## Response of charge transfer over a barrier to pulse length, barrier height, capacitance and temperature

A photodiode at 230 K empties into a floating diffusion over a potential barrier that remains under the open transfer gate. How does the number of transferred electrons change if the pulse is lengthened, the barrier raised, the capacitance enlarged or the diode warmed?

### The discharge law

Let $q$ be the elementary charge, $k$ Boltzmann's constant and $Q(t)$ the magnitude of the mean transferred charge, treated as continuous, with $Q(0)=0$. The model has three premises.

1. Electrons leave by thermionic emission, with current $I=AT^2e^{-E/kT}$. The barrier energy $E\gg kT$ is measured from the electron quasi-Fermi level of the diode, and $A$ is constant.
2. The diode capacitance $C$ is independent of charge and temperature. Each electron lost raises the barrier potential by $q/C$, so $E=E_0+qQ/C$.
3. No electrons return, and the diode stores more electrons than the pulse removes.

With the initial current $I_0=AT^2e^{-E_0/kT}$, the first two premises give

$$\frac{dQ}{dt}=I_0\,e^{-Q/Q_0},\qquad Q_0=\frac{CkT}{q}.$$

The current falls by a factor $e$ for each charge $Q_0$ that leaves. Separating variables gives $Q_0(e^{Q/Q_0}-1)=I_0t$, and hence

$$Q=\frac{CkT}{q}\ln\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{CkT}{qI_0}.\tag{1}$$

For the reference diode we assume $C$ = 2 fF, $I_0$ = 10 nA and $E_0$ = 0.25 eV, which together fix $A$. The pulse lasts $t$ = 1000 ns. Then $N_0=Q_0/q$ = 247, $\tau$ = 3.96 ns and $x=t/\tau$ = 252. The pulse transfers $N=Q/q$ = 1369 electrons. These numbers and those below belong to this model diode.

### Rules for sign and size

Equation (1) depends on two charges, $Q_0$ and $I_0t$, whose ratio is $x=I_0t/Q_0$. Logarithmic differentiation gives

$$d\ln Q=s\,d\ln(I_0t)+(1-s)\,d\ln Q_0,\qquad s=\frac{x}{(1+x)\ln(1+x)}.$$

Since $\ln(1+x)=\int_0^x du/(1+u)>x/(1+x)$, we have $0<s<1$. Increasing either charge with the other held fixed therefore increases $Q$, but less than proportionally. Here $s$ = 0.180, so a small fractional change in $Q_0$ has 4.56 times the effect of the same fractional change in $I_0t$.

For finite changes, multiply $Q_0$ by $a$ and $I_0t$ by $b$. The new count is

$$N'=aN_0\ln(1+bx/a).\tag{2}$$

When $x\gg1$ and $bx/a\gg1$, dropping the 1 in each logarithm gives an estimate of $\Delta N=N'-N$:

$$\Delta N\approx N_0\left[(a-1)\ln x+a\ln(b/a)\right].\tag{3}$$

The omitted part is $N_0[a\ln(1+a/bx)-\ln(1+1/x)]$. Both logarithms are positive and $\ln(1+u)<u$, so its magnitude is below $(N_0/x)\max(1,a^2/b)$.

### Predictions

**Doubling the pulse** ($a=1$, $b=2$). The added time is spent behind a barrier that has already grown. The gain is about $N_0\ln2$, and each further doubling adds about the same number again.

**Raising the initial barrier** by $\delta E$ = 30 meV ($a=1$, $b=e^{-\delta E/kT}$). The initial current drops and fewer electrons leave. Equation (3) gives $\Delta N\approx-C\,\delta E/q^2$, independent of temperature. This is the number of electrons whose departure would have raised the barrier by $\delta E$.

**Doubling the capacitance** at the same $I_0$ ($a=2$, $b=1$). Each electron raises the barrier half as much, so the current persists longer and the count rises. Because $\tau$ doubles too, the count falls short of doubling by about $2N_0\ln2$.

**Warming at the same initial current** to $T'$ = 300 K ($a=r=T'/T$, $b=1$). A given barrier growth now suppresses the current less strongly, so warming acts like a larger capacitance. The count rises by a factor of about $r(1-\ln r/\ln x)$, which is less than $r$. Holding $I_0$ fixed requires a higher initial barrier, $E_0'=rE_0+2kT'\ln r$ = 0.340 eV.

**Warming at the same initial barrier** to $T'$. Again $a=r$, but the initial current now grows by

$$b=r^2\exp\left[\frac{E_0}{kT}\left(1-\frac1r\right)\right].$$

Both factors increase the count. The gain exceeds that of the preceding case by about $rN_0\ln b$.

### Calculation

| Change | $a$ | $b$ | $\Delta N$ from (3) | $\Delta N$ from (2) | $N'/N$ |
|---|---|---|---|---|---|
| Pulse doubled | 1 | 2 | 171.5 | 171.0 | 1.12 |
| Barrier raised | 1 | 0.220 | -374.5 | -371.1 | 0.729 |
| Capacitance doubled | 2 | 1 | 1025.3 | 1028.3 | 1.75 |
| Warmed, same $I_0$ | 1.30 | 1 | 330.7 | 331.4 | 1.24 |
| Warmed, same $E_0$ | 1.30 | 32.3 | 1452.0 | 1451.1 | 2.06 |

All five signs are as predicted, and each estimate lies within 5 electrons of the value from (2).

At long pulses the counts from (2), plotted against pulse length on a logarithmic axis, become straight lines that gain $aN_0$ electrons for each factor $e$ in $t$. Relative to the reference diode ($C$ = 2 fF, $I_0$ = 10 nA, $T$ = 230 K), raising the barrier by 30 meV shifts the line down without changing its slope, whereas doubling the capacitance or warming to 300 K steepens it. The two warmed curves become parallel, with the one at the same $E_0$ higher by about $rN_0\ln b$ = 1120 electrons.

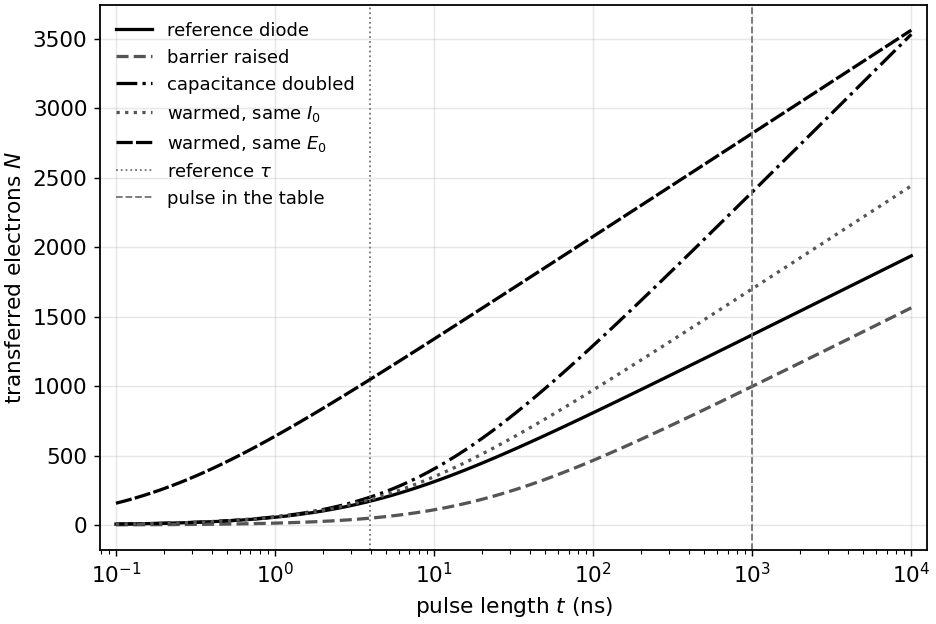

The barrier at the end of the pulse is $E_0+kT\ln(1+x)$. Raising its initial value by 30 meV therefore raises its final value by

$$kT\ln\frac{e^{\delta E/kT}+x}{1+x},$$

which is 0.28 meV. The discharge has removed 99.1% of the initial difference.

The temperature response depends on what is held fixed: warming at the same barrier gains 4.38 times as many electrons as warming at the same current. Conversely, a diode at 230 K transfers 19.5% less charge during this pulse than one at 300 K with the same initial current and capacitance, because its current falls by a factor $e$ every 247 electrons instead of every 323.